Two electrons are bound to a model ion, and half an electron is removed, leaving an occupancy of $f=1.5$. The projector augmented-wave (PAW) method recomputes its correction near the nucleus for this new state. The ultrasoft method extrapolates the correction linearly from the intact atom, $f=2$. Both energies can be evaluated for the same trial orbital.

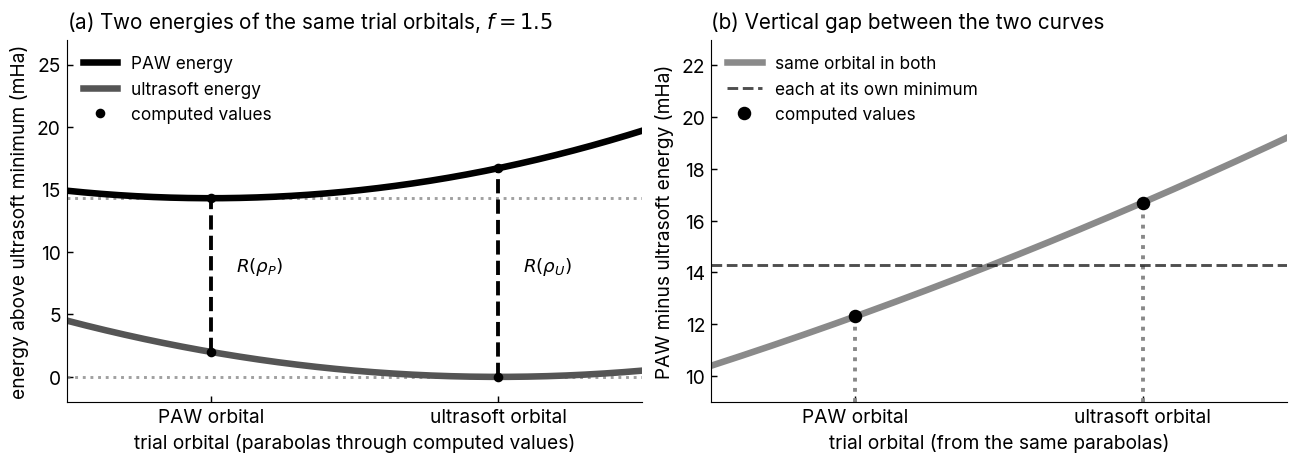

In panel (a), each curve rises away from its own minimum. The left dashed vertical is therefore shorter than the height difference between the two minima, by the amount the ultrasoft curve has climbed there. The right one is longer, by the climb of the PAW curve. This is why the horizontal line in panel (b) runs between the two dots.

**Prediction: remove only a quarter of an electron, $f=1.75$.**

Put the new ultrasoft minimum at zero and keep the same scale for distance between orbitals. The two minima in (a) should move to about half their present separation, because the orbitals differ in proportion to the charge removed. On parabolas of nearly unchanged curvature, half the distance means a quarter of the climb: about 0.5 mHa on the ultrasoft curve and 0.6 mHa on the PAW curve.

The dashed verticals should also shrink to roughly a quarter, since a linear extrapolation errs at second order. In (b), the dots would then be half as far apart horizontally and a quarter as far apart vertically, so the line joining them should be half as steep. The horizontal line must still pass between them.

For its new height, divide the present one by four: about 3.6 mHa. Scaling up quadratically from a computed removal of 0.04 electron, where the difference is 0.071 mHa, gives 2.8 mHa instead. Half an electron is evidently beyond the purely quadratic range, so I expect a value between these two, near 3 mHa.

These sizes belong to a model whose augmentation charge is fully smoothed; they are not typical of practical ultrasoft potentials.